Thermal symmetry of the Keldysh action, and what a bias does to it

1. Premises and conventions

I take one complex mode in a stationary state, with a field φ₊(t) on the forward branch of the Keldysh contour and φ₋(t) on the backward branch. For fermions φ and φ* are independent Grassmann fields. A branch index is σ = ±1, and ζ = +1 for bosons, ζ = −1 for fermions. Energies ħω are measured from the chemical potential, so H below means H − μN. The weight is exp(iS/ħ), β = 1/kT, and

φ[σ](t) = ∫ dω/2π exp(−iωt) φ[σ](ω),
φ*[σ](t) = ∫ dω/2π exp(+iωt) φ*[σ](ω).

The action is quadratic, with any bath already integrated out:

S = ∫ dω/2π Σ φ*[σ](ω) D[σ,σ′](ω) φ[σ′](ω), summed over σ, σ′.   (1)

I assume det D ≠ 0. The Green functions are G[σ,σ′](t − t′) = −i⟨φ[σ](t) φ*[σ′](t′)⟩. The Gaussian integral, for either statistics, gives

G(ω) = ħ D(ω)⁻¹.   (2)

Operator ordering on the contour gives G₊₊ + G₋₋ = G₊₋ + G₋₊, and I define

G^R = G₊₊ − G₊₋,  G^A = G₊₊ − G₋₊,  G^K = G₊₊ + G₋₋.

Hence

G^R − G^A = G₋₊ − G₊₋,  G^K = G₋₊ + G₊₋.   (3)

2. The transformation

For bosons the thermal transformation is

φ[σ](t) → φ*[σ](−t + iσħβ/2),
φ*[σ](t) → φ[σ](−t + iσħβ/2).   (4)

The shift must be a time, hence the ħ. For fermions I need branch signs as well:

φ[σ](t) → σ φ*[σ](−t + iσħβ/2),
φ*[σ](t) → −σ φ[σ](−t + iσħβ/2).   (5)

The complex time is defined by putting it into the Fourier integrals. With x = βħω, the bosonic map becomes

φ[σ](ω) → exp(−σx/2) φ*[σ](ω),
φ*[σ](ω) → exp(+σx/2) φ[σ](ω).

The two images are not complex conjugates of each other, so I read (1) as a bilinear form in φ and φ* and compare coefficients.

3. What invariance demands

Bosons. A term of (1) becomes

exp((σ − σ′)x/2) φ[σ] D[σ,σ′] φ*[σ′].

The fields commute, so this contributes to the coefficient of φ*[σ′] φ[σ]. Invariance therefore means D[σ′,σ] = exp((σ − σ′)x/2) D[σ,σ′].

Fermions. The signs in (5) contribute −σσ′, and exchanging the two Grassmann fields contributes another −1. Invariance means D[σ′,σ] = σσ′ exp((σ − σ′)x/2) D[σ,σ′].

For σ = σ′ both conditions are identities. For σ = +, σ′ = − they combine into

D₋₊(ω) = ζ exp(βħω) D₊₋(ω).   (6)

The case σ = −, σ′ = + repeats this equation. So (6) is equivalent to invariance of the action.

4. The fluctuation-dissipation theorem

The inverse of a 2×2 matrix has off-diagonal elements G₊₋ = −ħD₊₋/det D and G₋₊ = −ħD₋₊/det D. The common factor drops out of their ratio, and (6) gives

G₋₊(ω) = ζ exp(βħω) G₊₋(ω).   (7)

I insert this into (3):

G^K = (ζ exp(x) + 1) G₊₋,
G^R − G^A = (ζ exp(x) − 1) G₊₋.

Eliminating G₊₋, with ω ≠ 0 for bosons, I get

bosons: G^K(ω) = coth(βħω/2) [G^R(ω) − G^A(ω)],
fermions: G^K(ω) = tanh(βħω/2) [G^R(ω) − G^A(ω)].   (8)

5. Where KMS and time reversal sit

A thermal state has ρ = exp(−βH)/Z. In operator form G₋₊(t) = −i⟨a(t)a†(0)⟩ and G₊₋(t) = −iζ⟨a†(0)a(t)⟩. Since a(t − iħβ) = exp(βH) a(t) exp(−βH), cyclicity of the trace gives

⟨a(t − iħβ) a†(0)⟩ = Tr[a(t) exp(−βH) a†(0)]/Z = ⟨a†(0) a(t)⟩.

This is the KMS condition, G₊₋(t) = ζ G₋₊(t − iħβ). Its Fourier transform is (7), and by (2) it implies (6). Thermal equilibrium thus delivers the invariant action.

Time reversal becomes visible with several modes a, b. The exchange of φ and φ* then also transposes the mode indices, and the σ = σ′ part of the invariance reads D^(ba)[σ,σ] = D^(ab)[σ,σ]. This is a reciprocity condition, supplied by time reversal when it leaves the modes unchanged. For one mode it is empty, and KMS carries the whole content.

6. Classical limit

Now I take a real coordinate with branch values q± = q ± q̃/2, mass m, friction coefficient γ and potential V. The action is

S = ∫ dω/2π [−q̃(−ω)K(ω)q(ω) + (i/2ħ) N(ω) q̃(−ω)q̃(ω)] − ∫ dt [V(q₊) − V(q₋)],

with K(ω) = −mω² − iγω and an even, still unknown noise kernel N. For a real field, (4) reads q[σ](t) → q[σ](−t + iσħβ/2). I assume that the paths continue analytically into the strip of complex times and that the end contributions vanish. Shifting the time contour then shows that each potential term is invariant by itself.

With y = βħω/2, C = cosh y and s = sinh y, the transformation in frequency space is

q(ω) → C q(−ω) − (s/2) q̃(−ω),
q̃(ω) → C q̃(−ω) − 2s q(−ω).

The original action has no qq term. To find the new one, I use q̃(−ω) → C q̃(ω) + 2s q(ω). The response term gives −2sC K(ω) q(ω)q(−ω). Because sC is odd in ω, the odd part of K survives the integral, which leaves +2iγω sC. The noise term gives −2iN s²/ħ. Their sum must vanish:

γω C = N s/ħ, so N(ω) = γħω coth(βħω/2).   (9)

With this N the other coefficients are restored too. The q̃q̃ coefficient becomes

−(i/2)γω sC + (i/2ħ)N C² = (i/2ħ)N (C² − s²) = (i/2ħ)N.

The coefficient of q̃(−ω)q(ω) becomes

−C²K(−ω) + s²K(ω) + 2i sC N/ħ = mω² + iγω = −K(ω),

where K(−ω) = −mω² + iγω and (9) have been used.

For the classical limit I set q̃ = ħχ and let ħ → 0 at fixed χ, β and ω. Then N → 2γkT, and V(q₊) − V(q₋) = ħχV′(q) + O(ħ³). The result is

S/ħ → ∫ dt [−χ(m q̈ + γ q̇ + V′(q)) + iγkT χ²].   (10)

This is the Martin-Siggia-Rose action. Indeed, exp(−γkT ∫χ² dt) is the average of exp(i∫χξ dt) over Gaussian noise with zero mean and

⟨ξ(t)ξ(t′)⟩ = 2γkT δ(t − t′).

Integrating over χ then enforces m q̈ + γ q̇ + V′(q) = ξ. The noise strength is 2γkT.

7. A dot between two leads

As a fermionic test I take a model semiconductor dot with one spinless, non-interacting level ε. It is tunnel-coupled to leads L and R, each in its own equilibrium at temperature T, with Fermi functions f_L and f_R. I write E = ħω. For a lead mode k with amplitude t_k, completing the square in the lead fields adds −σσ′|t_k|² g_k[σ,σ′]/ħ to D[σ,σ′], where g_k is the uncoupled lead Green function. It has

g_k₊₋ = 2πi f δ(ω − ε_k/ħ),  g_k₋₊ = −2πi(1 − f) δ(ω − ε_k/ħ).

I assume energy-independent widths Γ_L and Γ_R, where Γ = 2πΣ|t_k|²δ(E − ε_k) in each lead, and no level shift. The summed g₊₊ and g₋₋ then both equal half of the summed g₊₋ + g₋₊. With Γ = Γ_L + Γ_R and

f(E) = (Γ_L f_L + Γ_R f_R)/Γ,   (11)

the kernel is

D₊₊ = E − ε + iΓ(1 − 2f)/2,  D₋₋ = −(E − ε) + iΓ(1 − 2f)/2,
D₊₋ = iΓf,  D₋₊ = −iΓ(1 − f).

Its determinant is −[(E − ε)² + Γ²/4]. Inversion gives G^R = ħ/(E − ε + iΓ/2) and

G^K = (1 − 2f)(G^R − G^A).   (12)

Condition (6) now reads (1 − f)/f = exp(βE), which is solved by f = 1/(exp(βE) + 1). A bias V_b puts the lead chemical potentials at ±U/2, with U = eV_b and E measured from their mean. I assume Γ_L = Γ_R. Then f has two steps, and

h(E) ≡ 1 − 2f = ½ tanh((E − U/2)/2kT) + ½ tanh((E + U/2)/2kT).   (13)

I define an effective temperature at each energy by h(E) = tanh(E/2kT_eff), that is

T_eff(E) = E/(2k artanh h(E)).

Near E = 0 the slope of (13) is 1/(2kT cosh²(U/4kT)), so

T_eff(0) = T cosh²(U/4kT).   (14)

For E → ∞, f → exp(−E/kT) cosh(U/2kT). Hence ln[(1 − f)/f]/E → 1/kT and T_eff → T. For U ≠ 0 the two limits disagree, so no single β makes the biased action invariant under (5). At U = 0 they agree, and (13) reduces to tanh(E/2kT).

8. Numerical illustration

I set T = 1 K and V_b = 1 mV, so U/kT = 11.6. The table compares the ratio h = G^K/(G^R − G^A) with its equilibrium value tanh(E/2kT) at the lead temperature. The first row uses the limit (14).

E (meV) | h(E) | tanh(E/2kT) | T_eff (K)
0 | 0 | 0 | 83.3
0.500 | 0.500 | 0.994 | 5.28
1 | 0.9970 | 0.999982 | 1.79

The second row lies at the upper step, E = U/2, and the third at E = U. The effective temperature falls from 83.3 K at the centre to 1.79 K at E = U, while both leads are at 1 K. The fermionic relation in (8) therefore fails for this biased model dot at every choice of a single temperature.

The step in section 7 from the two disagreeing limits of T_eff to the absence of a single β is illustrated by plotting T_eff(E), obtained from (13), with both leads held at 1 K and Γ_L = Γ_R. For V_b = 1 mV and 0.5 mV the effective temperature is highest at the centre and falls towards the lead temperature as E grows. Only the curve without bias is flat, as one common β requires.

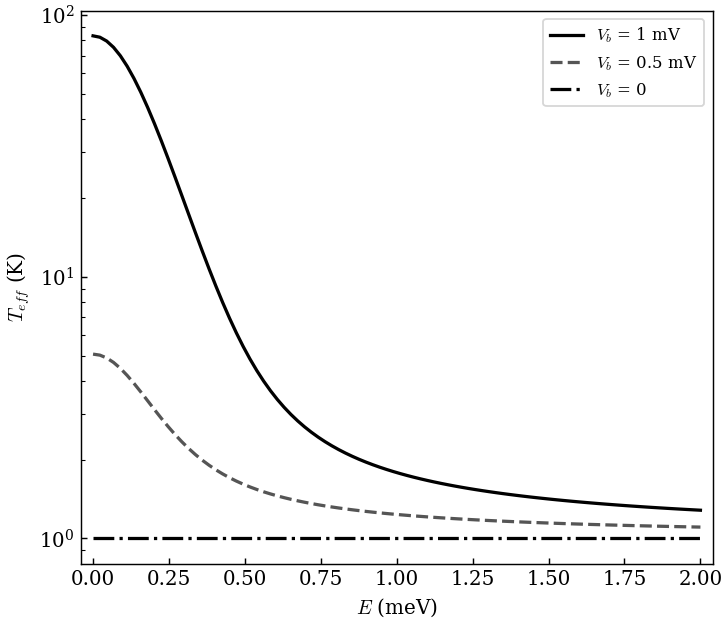

